# Angle and angular momentum on the circle: the uncertainty relation with its boundary term

An eigenstate of $L_z$ has $\Delta L_z=0$, and its angle has a finite spread. The product of the two spreads is then zero, which contradicts a lower bound of $\hbar/2$. I derive the bound that replaces it, find the states that reach it, and apply it to a hindered methyl rotor.

## 1. Premises and conventions

I describe one rotation angle about a fixed axis.

- The angle takes values $\varphi\in[-\pi,\pi)$. I call the point where its value jumps from $\pi$ to $-\pi$ the cut.
- States are square-integrable functions on this interval, with $\langle f,g\rangle=\int_{-\pi}^{\pi}f^*g\,d\varphi$ and $\|f\|^2=\langle f,f\rangle$. The state $\psi$ is normalised, $\|\psi\|=1$.
- The angle operator multiplies by $\varphi$. It is bounded, because $|\varphi|\le\pi$, so it acts on every state.
- The angular momentum is $L_z=-i\hbar\,d/d\varphi$ on the domain $D$ of absolutely continuous functions with square-integrable derivative and $\psi(-\pi)=\psi(\pi)$. Here $\psi(\pi)$ means the limit from below.

Absolute continuity is what permits integration by parts. I write $\rho=|\psi|^2$ for the probability density, so that $\int_{-\pi}^{\pi}\rho\,d\varphi=1$ and $\rho(-\pi)=\rho(\pi)$.

For $\psi\in D$ I set $\bar\varphi=\langle\psi,\varphi\psi\rangle$ and $\ell=\langle\psi,L_z\psi\rangle$, and define the spreads by

$$\Delta\varphi=\|(\varphi-\bar\varphi)\psi\|,\qquad \Delta L_z=\|(L_z-\ell)\psi\|. \tag{1}$$

These definitions require $\psi\in D$ and do not require $L_z\psi\in D$.

## 2. Where the usual argument breaks

For two absolutely continuous functions with square-integrable derivatives, periodic or not, I use the differential expression $\Lambda=-i\hbar\,d/d\varphi$. The complex conjugate of $\Lambda f$ is $+i\hbar f^{*\prime}$, so

$$\langle f,\Lambda g\rangle-\langle\Lambda f,g\rangle=-i\hbar\int_{-\pi}^{\pi}\left(f^*g'+f^{*\prime}g\right)d\varphi=-i\hbar\,\bigl[f^*g\bigr]_{-\pi}^{\pi}. \tag{2}$$

If $f$ and $g$ both lie in $D$, the two boundary values cancel. Hence $L_z$ is symmetric on $D$, and $\ell$ is real.

The function $\varphi\psi$ behaves differently. Its boundary values are $\pi\psi(\pi)$ and $-\pi\psi(-\pi)=-\pi\psi(\pi)$, and they differ by

$$(\varphi\psi)(\pi)-(\varphi\psi)(-\pi)=2\pi\,\psi(\pi). \tag{3}$$

So $\varphi\psi$ belongs to $D$ if and only if $\psi(\pi)=0$. Its other requirements are met, since $(\varphi\psi)'=\psi+\varphi\psi'$ is square-integrable.

The product rule gives $\varphi\Lambda\psi-\Lambda(\varphi\psi)=i\hbar\psi$. To turn this into a bound of $\hbar/2$, one replaces $\langle L_z\psi,\varphi\psi\rangle$ by $\langle\psi,\Lambda(\varphi\psi)\rangle$. Equation (2) with $f=\psi$ and $g=\varphi\psi$ shows what that replacement loses:

$$\langle L_z\psi,\varphi\psi\rangle=\langle\psi,\Lambda(\varphi\psi)\rangle+i\hbar\bigl[\varphi\rho\bigr]_{-\pi}^{\pi}=\langle\psi,\Lambda(\varphi\psi)\rangle+2\pi i\hbar\,\rho(\pi). \tag{4}$$

Subtracting (4) from $\langle\varphi\psi,L_z\psi\rangle=\langle\psi,\varphi\Lambda\psi\rangle$ gives

$$\langle\varphi\psi,L_z\psi\rangle-\langle L_z\psi,\varphi\psi\rangle=i\hbar\,\bigl(1-2\pi\rho(\pi)\bigr). \tag{5}$$

The left side is defined for every $\psi\in D$. The boundary density therefore has to enter the bound.

## 3. The inequality

I form the two vectors

$$u=(\varphi-\bar\varphi)\psi,\qquad v=(L_z-\ell)\psi,$$

whose norms are $\Delta\varphi$ and $\Delta L_z$. The Cauchy–Schwarz inequality, followed by the fact that the modulus of a complex number is at least the modulus of its imaginary part, gives

$$\Delta L_z\,\Delta\varphi=\|u\|\,\|v\|\ \ge\ |\langle u,v\rangle|\ \ge\ |\operatorname{Im}\langle u,v\rangle|. \tag{6}$$

No operator has been moved across an inner product here, so no condition on $\varphi\psi$ is needed.

Now I compute the imaginary part. Written out,

$$\langle u,v\rangle=\int_{-\pi}^{\pi}(\varphi-\bar\varphi)\,\psi^*\left(-i\hbar\psi'-\ell\psi\right)d\varphi.$$

The term with $\ell$ is real and drops out when I subtract the complex conjugate:

$$2i\operatorname{Im}\langle u,v\rangle=-i\hbar\int_{-\pi}^{\pi}(\varphi-\bar\varphi)\left(\psi^*\psi'+\psi^{*\prime}\psi\right)d\varphi=-i\hbar\int_{-\pi}^{\pi}(\varphi-\bar\varphi)\,\rho'\,d\varphi.$$

The product $\rho=\psi^*\psi$ of absolutely continuous functions on a closed bounded interval is again absolutely continuous. Integration by parts gives

$$\int_{-\pi}^{\pi}(\varphi-\bar\varphi)\rho'\,d\varphi=(\pi-\bar\varphi)\rho(\pi)-(-\pi-\bar\varphi)\rho(-\pi)-\int_{-\pi}^{\pi}\rho\,d\varphi.$$

With $\rho(-\pi)=\rho(\pi)$ the two terms in $\bar\varphi$ cancel, and normalisation fixes the last integral:

$$\int_{-\pi}^{\pi}(\varphi-\bar\varphi)\rho'\,d\varphi=2\pi\rho(\pi)-1. \tag{7}$$

Dividing by $2i$,

$$\operatorname{Im}\langle u,v\rangle=\frac{\hbar}{2}\bigl(1-2\pi\rho(\pi)\bigr), \tag{8}$$

in agreement with (5). Inserting (8) in (6) yields the result:

$$\boxed{\;\Delta L_z\,\Delta\varphi\ \ge\ \frac{\hbar}{2}\,\Bigl|\,1-2\pi\,|\psi(\pi)|^2\,\Bigr|\;} \tag{9}$$

It holds for every normalised $\psi\in D$, with the angle measured in $[-\pi,\pi)$ and the spreads defined by (1).

Two cases fix its meaning. If $\psi(\pi)=0$, then $\varphi\psi\in D$ and the bound is $\hbar/2$. If $\psi$ is an eigenstate of $L_z$ with eigenvalue $\mu$, then $-i\hbar\psi'=\mu\psi$ gives $\psi=Ce^{i\mu\varphi/\hbar}$. Periodicity requires $\mu=m\hbar$ with integer $m$, and normalisation gives $\rho=1/(2\pi)$. Then

$$\Delta L_z=0,\qquad \bar\varphi=0,\qquad (\Delta\varphi)^2=\frac{1}{2\pi}\int_{-\pi}^{\pi}\varphi^2\,d\varphi=\frac{\pi^2}{3},$$

so $\Delta\varphi=\pi/\sqrt3$. The right side of (9) is zero because $2\pi\rho(\pi)=1$, and the left side is zero because $\Delta L_z=0$.

## 4. States that reach the bound

I next ask when both inequalities in (6) become equalities. The vector $u$ is not zero: $(\varphi-\bar\varphi)\psi=0$ almost everywhere would force $\psi=0$ almost everywhere. Equality in the Cauchy–Schwarz step therefore means $v=\kappa u$ for some complex $\kappa$. Then $\langle u,v\rangle=\kappa\|u\|^2$, and equality in the second step requires $\operatorname{Re}\kappa=0$. I write $\kappa=i\hbar\lambda$ with real $\lambda$ and obtain

$$-i\hbar\psi'-\ell\psi=i\hbar\lambda(\varphi-\bar\varphi)\psi
\quad\Longrightarrow\quad
\psi'=\left[\frac{i\ell}{\hbar}-\lambda(\varphi-\bar\varphi)\right]\psi.$$

The solution is

$$\psi=N\exp\left[-\frac{\lambda}{2}(\varphi-\bar\varphi)^2+\frac{i\ell\varphi}{\hbar}\right].$$

Periodicity imposes two conditions. Equal moduli at the two ends require $\lambda(\pi-\bar\varphi)^2=\lambda(\pi+\bar\varphi)^2$, so $\bar\varphi=0$ when $\lambda\ne0$. For $\lambda=0$ the density is uniform and $\bar\varphi=0$ as well. Equal phases require $e^{2\pi i\ell/\hbar}=1$, so $\ell=m\hbar$. The candidates are

$$\psi_{\lambda,m}(\varphi)=N e^{-\lambda\varphi^2/2}\,e^{im\varphi},\qquad \lambda\in\mathbb R,\ m\in\mathbb Z. \tag{10}$$

They do reach the bound. Their density is even, which gives $\bar\varphi=0$. From $L_z\psi_{\lambda,m}=(m\hbar+i\hbar\lambda\varphi)\psi_{\lambda,m}$ it follows that $\ell=m\hbar+i\hbar\lambda\bar\varphi=m\hbar$. So $v=i\hbar\lambda u$ holds with the actual means.

For these states $\operatorname{Im}\langle u,v\rangle=\hbar\lambda(\Delta\varphi)^2$, and (8) becomes

$$\lambda(\Delta\varphi)^2=\frac12\bigl(1-2\pi\rho(\pi)\bigr).$$

For $\lambda>0$ the density is peaked at $\varphi=0$, and its value at the cut is below the uniform value $1/(2\pi)$. For $\lambda<0$ it is peaked at the cut, and its value there is above $1/(2\pi)$. The modulus in (9) covers both signs, and $\lambda=0$ returns the eigenstates of $L_z$.

## 5. Moving the cut

The cut is a choice of coordinate, so I repeat the calculation with the cut at an arbitrary angle $c$. I extend $\psi$ periodically and let the angle run over $[c-2\pi,c)$. The extended function is absolutely continuous on this interval, because its pieces join continuously. The spread $\Delta L_z$ is built from integrals of periodic functions over one period and does not change. The angle spread does change, and I call it $\Delta\varphi_c$. With the new mean $\bar\varphi_c$, the boundary term is

$$(c-\bar\varphi_c)\rho(c)-(c-2\pi-\bar\varphi_c)\rho(c-2\pi)=2\pi\rho(c),$$

and therefore

$$\Delta L_z\,\Delta\varphi_c\ \ge\ \frac{\hbar}{2}\,\bigl|1-2\pi\rho(c)\bigr|. \tag{11}$$

This is a family of inequalities for one state, one for each $c$. The average of $\rho$ over a period is $1/(2\pi)$, and $\rho$ is continuous, so there is a cut at which $\rho(c)=1/(2\pi)$ and the bound vanishes.

The family also yields a statement without any angle spread. The variance about the mean is at most the mean square about the midpoint $c-\pi$, and no point of the interval is farther than $\pi$ from that midpoint. Hence $\Delta\varphi_c\le\pi$. Dividing (11) by $\Delta\varphi_c$ and using this limit,

$$\frac{\Delta L_z}{\hbar}\ \ge\ \left|\rho(c)-\frac{1}{2\pi}\right|\qquad\text{for every }c. \tag{12}$$

A state with small $\Delta L_z$ must therefore have a nearly uniform density, whichever cut is used to label the angle.

## 6. A check with two angular momenta

I test (9) on a superposition of $m=0$ and $m=1$ with real $b>0$:

$$\psi=\frac{1+b\,e^{i\varphi}}{\sqrt{2\pi(1+b^2)}},\qquad
\rho=\frac{1}{2\pi}\left(1+\frac{2b\cos\varphi}{1+b^2}\right).$$

The values $0$ and $\hbar$ of $L_z$ have probabilities $1/(1+b^2)$ and $b^2/(1+b^2)$. The standard deviation of such a two-valued quantity is $\hbar$ times the square root of the product of the probabilities:

$$\Delta L_z=\frac{\hbar b}{1+b^2}.$$

At the cut, $\cos\pi=-1$ gives $1-2\pi\rho(\pi)=2b/(1+b^2)$. The right side of (9) is thus $\hbar b/(1+b^2)$, equal to $\Delta L_z$ itself, and (9) reduces to $\Delta\varphi\ge1$.

The direct calculation uses $\int_{-\pi}^{\pi}\varphi^2\cos\varphi\,d\varphi=-4\pi$, which follows from two integrations by parts, and $\bar\varphi=0$ for the even density:

$$(\Delta\varphi)^2=\frac{\pi^2}{3}-\frac{4b}{1+b^2}.$$

Since $(1-b)^2\ge0$ gives $2b\le1+b^2$, the subtracted term is at most 2. So $(\Delta\varphi)^2\ge\pi^2/3-2$, and this exceeds 1 because $\pi>3$. The inequality is satisfied for every $b>0$.

## 7. Numerical illustration: a methyl rotor on silicon

My model system is a methyl group bound to a silicon atom in an organosilicate dielectric. The silicon atom and the Si–C axis are held fixed, and the one coordinate is the torsional angle $\varphi$ of the three hydrogen atoms about that axis. The Hamiltonian of the model is

$$H=\frac{L_z^2}{2J}+\frac{V_3}{2}\,(1-\cos3\varphi),\qquad J=3m_{\rm H}r^2.$$

The hydrogen mass is $m_{\rm H}=$ 1.008 amu. I assume a distance $r=$ 1 Å of each hydrogen atom from the axis and a barrier $V_3=$ 10 meV. These give a rotational constant $B=\hbar^2/(2J)=$ 0.691 meV and the ratio $w=V_3/(4B)=$ 3.62. The wells lie at $0$ and $\pm2\pi/3$, and the barrier tops at $\pi$ and $\pm\pi/3$.

To obtain a definite state I use six even functions that are invariant under rotation by $2\pi/3$:

$$\chi_0=\frac{1}{\sqrt{2\pi}},\qquad \chi_k=\frac{\cos3k\varphi}{\sqrt\pi}\quad(k=1,\dots,5).$$

They are orthonormal. The kinetic term multiplies $\chi_k$ by $9k^2B$. The identity $\cos3\varphi\cos3k\varphi=\frac12[\cos3(k+1)\varphi+\cos3(k-1)\varphi]$ supplies the couplings: $\cos3\varphi$ has matrix element $1/\sqrt2$ between $\chi_0$ and $\chi_1$, and $1/2$ between neighbours with $k\ge1$. In units of $B$ the nonzero matrix elements are

$$H_{kk}=9k^2+2w,\qquad H_{01}=H_{10}=-\sqrt2\,w,\qquad H_{k,k+1}=H_{k+1,k}=-w\quad(k\ge1).$$

I take $\psi=\sum_k a_k\chi_k$, the normalised eigenvector with the lowest eigenvalue of this six-by-six matrix. That eigenvalue corresponds to 3.36 meV above the potential minimum. The vector lies in $D$, so (9) and (11) apply to it as it stands, whatever a larger set of functions would give.

The coefficients are real. Hence $\ell=-i\hbar\int\psi\psi'\,d\varphi=-\frac{i\hbar}{2}[\psi^2]_{-\pi}^{\pi}=0$, and

$$\frac{\Delta L_z}{\hbar}=\left(\int_{-\pi}^{\pi}\psi'^2\,d\varphi\right)^{1/2}=\left(\sum_{k=1}^{5}9k^2a_k^2\right)^{1/2},$$

which evaluates to 1.28.

I compare two cuts. With the cut at the barrier top, $c=\pi$, the density is even about the midpoint $0$, so the mean is $0$. With the cut at a well bottom, the angle runs over $[0,2\pi)$. The symmetry $\rho(2\pi-\varphi)=\rho(\varphi)$ puts the mean at $\pi$. The spreads are

$$(\Delta\varphi_{\rm top})^2=\int_{-\pi}^{\pi}\varphi^2\rho\,d\varphi,\qquad
(\Delta\varphi_{\rm well})^2=\int_0^{2\pi}(\varphi-\pi)^2\rho\,d\varphi.$$

| Quantity | Cut at barrier top | Cut at well bottom |
|---|---:|---:|
| $2\pi\rho(c)$ | 0.134 | 2.43 |
| $\Delta\varphi_c$ (rad) | 1.75 | 1.89 |
| Bound $\frac12\lvert1-2\pi\rho(c)\rvert$ | 0.433 | 0.716 |
| Product $\Delta L_z\Delta\varphi_c/\hbar$ | 2.24 | 2.42 |
| Resulting lower limit on $\Delta L_z/\hbar$ | 0.248 | 0.380 |

Both products exceed their bounds. At the barrier top the boundary term lowers the bound below $\hbar/2$. At the well bottom $2\pi\rho(c)$ is larger than 2, and the bound rises above $\hbar/2$. For this model state the cut through the well gives the stronger lower limit on the angular momentum spread: $\Delta L_z\ge$ 0.380 $\hbar$, against the calculated value of 1.28 $\hbar$.

The bound falls to zero between each well bottom and the neighbouring barrier top, while the product of the spreads stays above it at every cut. Both are plotted in units of $\hbar$ against the cut angle $c$ for the same model state, with $V_3=$ 10 meV and $r=$ 1 Å held fixed. The bound exceeds the marked value 1/2 only for cuts near the well bottoms, at $c=0$ and $2\pi/3$.

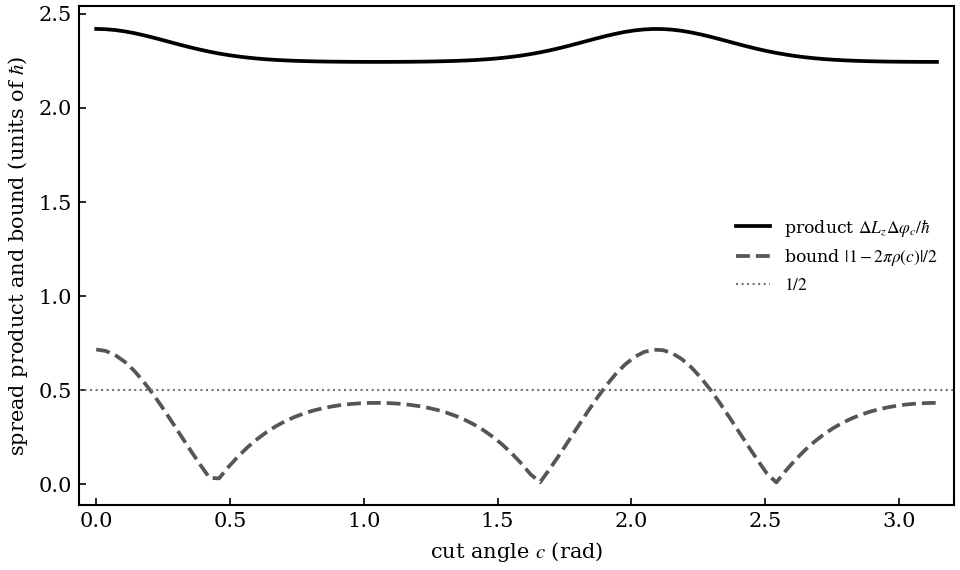

